Appendix. Fubini–Study metric and Kähler structure of ray space

1. Conventions and statement

Let the Hilbert space be C^(n+1) with n ≥ 1, and let the inner product be antilinear in its first argument. A ray is the projector P = |ψ⟩⟨ψ| with ⟨ψ|ψ⟩ = 1. A family of rays depends smoothly on real parameters x^i, and ∂_i is the derivative with respect to x^i. Define

Q_ij = ⟨∂_iψ|(1 − P)|∂_jψ⟩,  (1)
A_i = i⟨ψ|∂_iψ⟩,  F_ij = ∂_iA_j − ∂_jA_i,  (2)
g_ij = Re Q_ij,  ds² = Σ g_ij dx^i dx^j.  (3)

The Hamiltonian H is Hermitian and constant in time, E = ⟨ψ|H|ψ⟩, and ΔE² = ⟨ψ|H²|ψ⟩ − E². The result has three parts.

(a) Q_ij = g_ij − (i/2)F_ij. This matrix is unchanged by ψ → e^(iχ(x))ψ and is positive semidefinite. For two parameters, det g ≥ F_12²/4.

(b) On the full ray space g is a Riemannian metric, the Fubini–Study metric. Together with a complex structure J and the closed two-form F it forms a Kähler structure, with g(Ju,Jv) = g(u,v) and F(u,v) = 2g(u,Jv).

(c) The Schrödinger flow, with velocity field X on ray space, preserves g, so X is a Killing field. It is Hamiltonian, ħF(X,v) = −dE(v), and its speed is ds/dt = ΔE/ħ.

Both derivations are evaluated for a model two-level system that stands for two levels |0⟩ and |1⟩ of a driven nitrogen-vacancy (NV) centre in diamond. Other levels and decoherence are left out. In the frame rotating with the drive, and in the rotating-wave approximation,

H = (ħ/2)(δσ_z + Ωσ_x),  W = √(Ω² + δ²),  (4)

where σ_z|0⟩ = |0⟩, Ω is the Rabi angular frequency, and δ is the drive angular frequency minus (E_1 − E_0)/ħ, with E_1 > E_0 the undriven level energies. The assumed values are Ω = 4 × 10⁷ s⁻¹ and δ = 3 × 10⁷ s⁻¹. The system starts in |0⟩, and its rays are those of the rotating frame.

2. First derivation: horizontal vectors

Gauge invariance and positivity. Let ψ′ = e^(iχ)ψ. Then ∂_jψ′ = e^(iχ)(∂_jψ + i(∂_jχ)ψ). The projector 1 − P removes the second term, and the phases cancel between bra and ket, so Q_ij is unchanged. Put u_j = (1 − P)∂_jψ. Since (1 − P)² = 1 − P,

Q_ij = ⟨u_i|u_j⟩,  Σ c_i* Q_ij c_j = ‖Σ c_ju_j‖² ≥ 0  (5)

for all complex c_j.

Real and imaginary parts. Differentiating ⟨ψ|ψ⟩ = 1 shows that ⟨ψ|∂_jψ⟩ is imaginary, so A_j is real and ⟨ψ|∂_jψ⟩ = −iA_j. Hence

Q_ij = ⟨∂_iψ|∂_jψ⟩ − A_iA_j.  (6)

In F_ij the second derivatives of ψ cancel, which leaves

F_ij = i(⟨∂_iψ|∂_jψ⟩ − ⟨∂_jψ|∂_iψ⟩) = i(Q_ij − Q_ji) = −2 Im Q_ij.  (7)

The last step uses Q_ji = Q_ij*. This proves Q_ij = g_ij − (i/2)F_ij. For two parameters,

det Q = g_11g_22 − |Q_12|² = det g − F_12²/4 ≥ 0.  (8)

The left side is the Gram determinant of u_1 and u_2. Equality therefore holds if and only if these vectors are linearly dependent over the complex numbers.

Complex structure. Once ψ is chosen on a ray, each tangent vector of ray space has one representative u with ⟨ψ|u⟩ = 0, its horizontal lift. If ψ is multiplied by a phase, u is multiplied by the same phase. On ray space, therefore,

Q(u,v) = ⟨u|v⟩,  g(u,v) = Re⟨u|v⟩,  F(u,v) = −2 Im⟨u|v⟩  (9)

are well defined, and g(u,u) = ‖u‖² > 0 for u ≠ 0. The map Ju = iu is also well defined. It satisfies J² = −1 and g(Ju,Jv) = g(u,v), and

g(u,Jv) = Re(i⟨u|v⟩) = −Im⟨u|v⟩ = F(u,v)/2.  (10)

It remains to show that J comes from complex coordinates and that F is closed. Let U, V and Y be horizontal lifts of vector fields on ray space, so that V(e^(iχ)ψ) = e^(iχ)V(ψ) for constant χ, and likewise for U and Y. Let D_U be the ordinary directional derivative in Hilbert space, and set

∇_UV = (1 − P)D_UV.  (11)

The right side is horizontal and acquires the phase of ψ, so it is again the lift of a field on ray space. It has two properties.

First, D_U Re⟨V|Y⟩ = Re⟨D_UV|Y⟩ + Re⟨V|D_UY⟩. Since V and Y are horizontal, 1 − P may be inserted in both terms, so ∇ preserves g.

Second, D_UV − D_VU = [U,V], and the horizontal part of [U,V] is the lift of the commutator on ray space. So ∇ has no torsion.

These two properties determine the Levi-Civita connection of g uniquely, and ∇ is that connection. Multiplication by i commutes with D_U and with 1 − P, which gives

∇_U(JV) = J∇_UV.  (12)

Now insert [U,V] = ∇_UV − ∇_VU and (12) into the Nijenhuis tensor [JU,JV] − J[JU,V] − J[U,JV] − [U,V], where the brackets are those on ray space. All terms cancel. By the Newlander–Nirenberg theorem J then comes from complex coordinates. Both g and J are parallel, so F = 2g(·,J·) is parallel. For a torsion-free connection dF is the antisymmetrised covariant derivative of F, hence dF = 0. This completes the Kähler structure.

Schrödinger flow. From iħ dψ/dt = Hψ, the horizontal velocity is

u_X = (1 − P)dψ/dt = −(i/ħ)(H − E)ψ.  (13)

Its squared norm is ΔE²/ħ², so ds/dt = ΔE/ħ. For a horizontal v,

dE(v) = 2 Re⟨v|(H − E)ψ⟩ = 2 Re(iħ⟨v|u_X⟩) = 2ħ Im⟨u_X|v⟩ = −ħF(u_X,v).  (14)

This is the Hamiltonian property. The evolution operator exp(−iHt/ħ) carries a horizontal vector at ψ to a horizontal vector at the evolved state and preserves inner products. It therefore preserves g, F and J, and X is a Killing field.

The driven two-level system. Take ψ = (cos(θ/2), e^(iφ)sin(θ/2)). Then A_θ = 0 and A_φ = −sin²(θ/2), and (6) gives

Q_θθ = 1/4,  Q_φφ = (sin²θ)/4,  Q_θφ = (i/4)sin θ.  (15)

Consequently ds² = (dθ² + sin²θ dφ²)/4, the metric of a sphere of radius 1/2, and F_θφ = −(sin θ)/2. Here det g = (sin²θ)/16 = F_θφ²/4. The equality in (8) holds because the horizontal space has one complex dimension.

In |0⟩ the Hamiltonian (4) has E = ħδ/2 and ⟨H²⟩ = ħ²W²/4, so ΔE = ħΩ/2. Both expectation values are conserved, and the speed stays at

ds/dt = Ω/2 = 2.00 × 10⁷ s⁻¹.  (16)

Because H² = ħ²W²/4, the evolved state is

ψ(t) = (cos τ − i(δ/W)sin τ, −i(Ω/W)sin τ),  τ = Wt/2.  (17)

The ray first returns when τ = π, at T = 2π/W = 1.26 × 10⁻⁷ s. The length of the closed path is (Ω/2)T = πΩ/W = 2.51.

3. Second derivation: the Kähler potential

Ratio coordinates. In an orthonormal basis, where ψ_0 ≠ 0, put w_a = ψ_a/ψ_0 for a = 1, …, n, and

Z = (1, w_1, …, w_n),  N = Z†Z = 1 + Σ|w_a|²,  K = log N.  (18)

The ratios w_a depend neither on the phase nor on the norm of ψ. Write ψ = e^(iχ)Z/√N. Derivatives of the prefactor give multiples of Z, which 1 − P removes. Definition (1) becomes

Q_ij = [∂_iZ†∂_jZ − (∂_iZ†Z)(Z†∂_jZ)/N]/N = Σ h_ab (∂_jw_a)(∂_iw_b*),  (19)
h_ab = δ_ab/N − w_a*w_b/N² = ∂²K/∂w_a∂w_b*.  (20)

Here δ_ab is the Kronecker symbol. Since (19) contains ratios alone, gauge invariance is manifest.

Positivity. For complex c_j let v_a = Σ c_j∂_jw_a. The Cauchy–Schwarz inequality gives |Σ w_a*v_a|² ≤ (N − 1)‖v‖², and so

Σ c_i*Q_ijc_j = [N‖v‖² − |Σ w_a*v_a|²]/N² ≥ ‖v‖²/N² ≥ 0.  (21)

The metric ds² = Σ h_ab dw_a dw_b* is thus positive definite on ray space. For two parameters the eigenvalues of Q are nonnegative, so det Q ≥ 0.

Curvature. Let ∂ and ∂̄ be the parts of the exterior derivative d that act on w and w*. Choose χ = 0. Since Z†dZ/N = ∂K,

A = i⟨ψ|dψ⟩ = i(∂K − dK/2) = (i/2)(∂K − ∂̄K),  (22)
F = dA = −i∂∂̄K = −i Σ h_ab dw_a∧dw_b*.  (23)

Another phase choice changes A by −dχ and leaves F unchanged. The components of (23) are

F_ij = −i(Q_ji − Q_ij) = −2 Im Q_ij.  (24)

This proves the decomposition in (a), and with it det Q = det g − F_12²/4, which gives the two-parameter inequality.

Kähler structure. Dividing by another nonzero component ψ_b instead of ψ_0 gives new coordinates that are holomorphic functions of the old ones. Multiplication of the increments dw_a by i therefore defines one complex structure J on all of ray space. Under this change of chart K changes by −log w_b − log w_b*, which the mixed derivative in (20) annuls, so the metrics agree. Equation (19) gives Q(Ju,Jv) = Q(u,v) and Q(u,Jv) = iQ(u,v). The real parts of these are g(Ju,Jv) = g(u,v) and g(u,Jv) = F(u,v)/2. Closure follows from F = dA in each chart.

Killing property. A unitary operator U gives UZ(w) = λ(w)Z(w′), where λ is the component of UZ used as divisor in the chart around the image. Both λ and w′ are holomorphic in w. Unitarity gives N(w) = |λ|²N(w′), so

K(w) = K(w′) + log λ + log λ*.  (25)

The last two terms have no mixed derivative. The map w → w′ therefore preserves h. Applied to U = exp(−iHt/ħ), this shows that X is a Killing field.

Hamilton's equation. The Schrödinger equation for the ratios reads

dw_a/dt = −(i/ħ)[(HZ)_a − w_a(HZ)_0].  (26)

Multiply by h_ab and sum over a, using Σ w_a*(HZ)_a = Z†HZ − (HZ)_0 and Σ|w_a|² = N − 1. The terms with (HZ)_0 cancel, and

Σ_a h_ab dw_a/dt = −(i/ħ)[(HZ)_b/N − w_b Z†HZ/N²] = −(i/ħ) ∂E/∂w_b*,  (27)

where E = Z†HZ/N. Inserting (27) and its complex conjugate into (23) gives

F(X,v) = −(1/ħ) Σ(v_b* ∂E/∂w_b* + v_b ∂E/∂w_b) = −dE(v)/ħ.  (28)

Speed from overlaps. Extend K to two arguments by K(w,v*) = log(1 + Σ w_av_a*). The overlap probability of the rays at w and w + η is p = |Z†Z′|²/(NN′), where Z′ and N′ belong to w + η, so

−log p = K(w+η,w*+η*) + K(w,w*) − K(w+η,w*) − K(w,w*+η*).  (29)

In the Taylor series the terms in η alone and in η* alone cancel. What remains is −log p = Σ h_ab η_aη_b* + O(|η|³), which is ds² to second order. For the evolved state,

p = |⟨ψ|exp(−iHt/ħ)|ψ⟩|² = 1 − ΔE²t²/ħ² + O(t³).  (30)

Comparing the two at order t² gives (ds/dt)² = ΔE²/ħ².

The driven two-level system. For n = 1,

ds² = |dw|²/(1 + |w|²)²,  dw/dt = −(i/2)(Ω − 2δw − Ωw²).  (31)

The substitution w = e^(iφ)tan(θ/2) turns this metric into that of the sphere of radius 1/2. At w = 0 the speed is Ω/2, in agreement with (16).

The geometric phase of the closed path follows from the curvature. The unit vector n = ⟨ψ|σ|ψ⟩ obeys dn/dt = b × n with b = (Ω,0,δ). It turns counterclockwise about b at the fixed angle β with cos β = δ/W. On the sphere of radius 1/2 the enclosed cap has area (π/2)(1 − δ/W). With the orientation dθ∧dφ, F equals −2 times the area element. For δ > 0 the cap leaves out |1⟩, so A is regular on it, and Stokes' theorem gives

γ = ∮A = −π(1 − δ/W) = −1.26.  (32)

The dynamics confirms the sign. By (17), ψ(T) = −ψ(0). Removing the dynamical factor exp(−iET/ħ) = exp(−iπδ/W) leaves −exp(iπδ/W) = e^(iγ).

The magnitude of the geometric phase falls faster with detuning than the length of the closed path, although both tend to π as δ → 0. The plot shows −γ and the length πΩ/W against δ, with Ω held at 4 × 10⁷ s⁻¹.

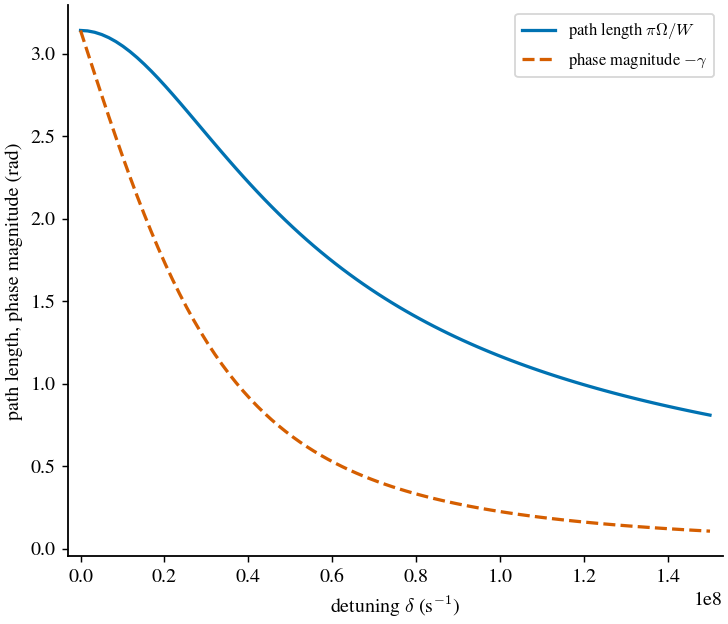

4. What each route assumes

Both routes assume pure states in a finite-dimensional Hilbert space, smooth families of rays, definitions (1) to (3), and Schrödinger evolution with a constant Hermitian H.

The first route assumes normalised representatives and their horizontal lifts. It uses no basis and no coordinates on ray space. Its Kähler part rests on a torsion-free connection that preserves g and J, and on the Newlander–Nirenberg theorem. Its speed is the norm of a projected velocity.

The second route assumes an orthonormal basis and, in each chart, a nonzero component to divide by. It rests on the holomorphic dependence of Z on w, on the Cauchy–Schwarz inequality, and on the potential K. The complex coordinates are given at the outset, so neither a connection on tangent vectors nor the Newlander–Nirenberg theorem is needed. Its speed comes from the second-order expansion of an overlap probability.

The numerical values assume in addition the two-level Hamiltonian (4), the chosen Ω and δ, and the initial state |0⟩. They belong to this model.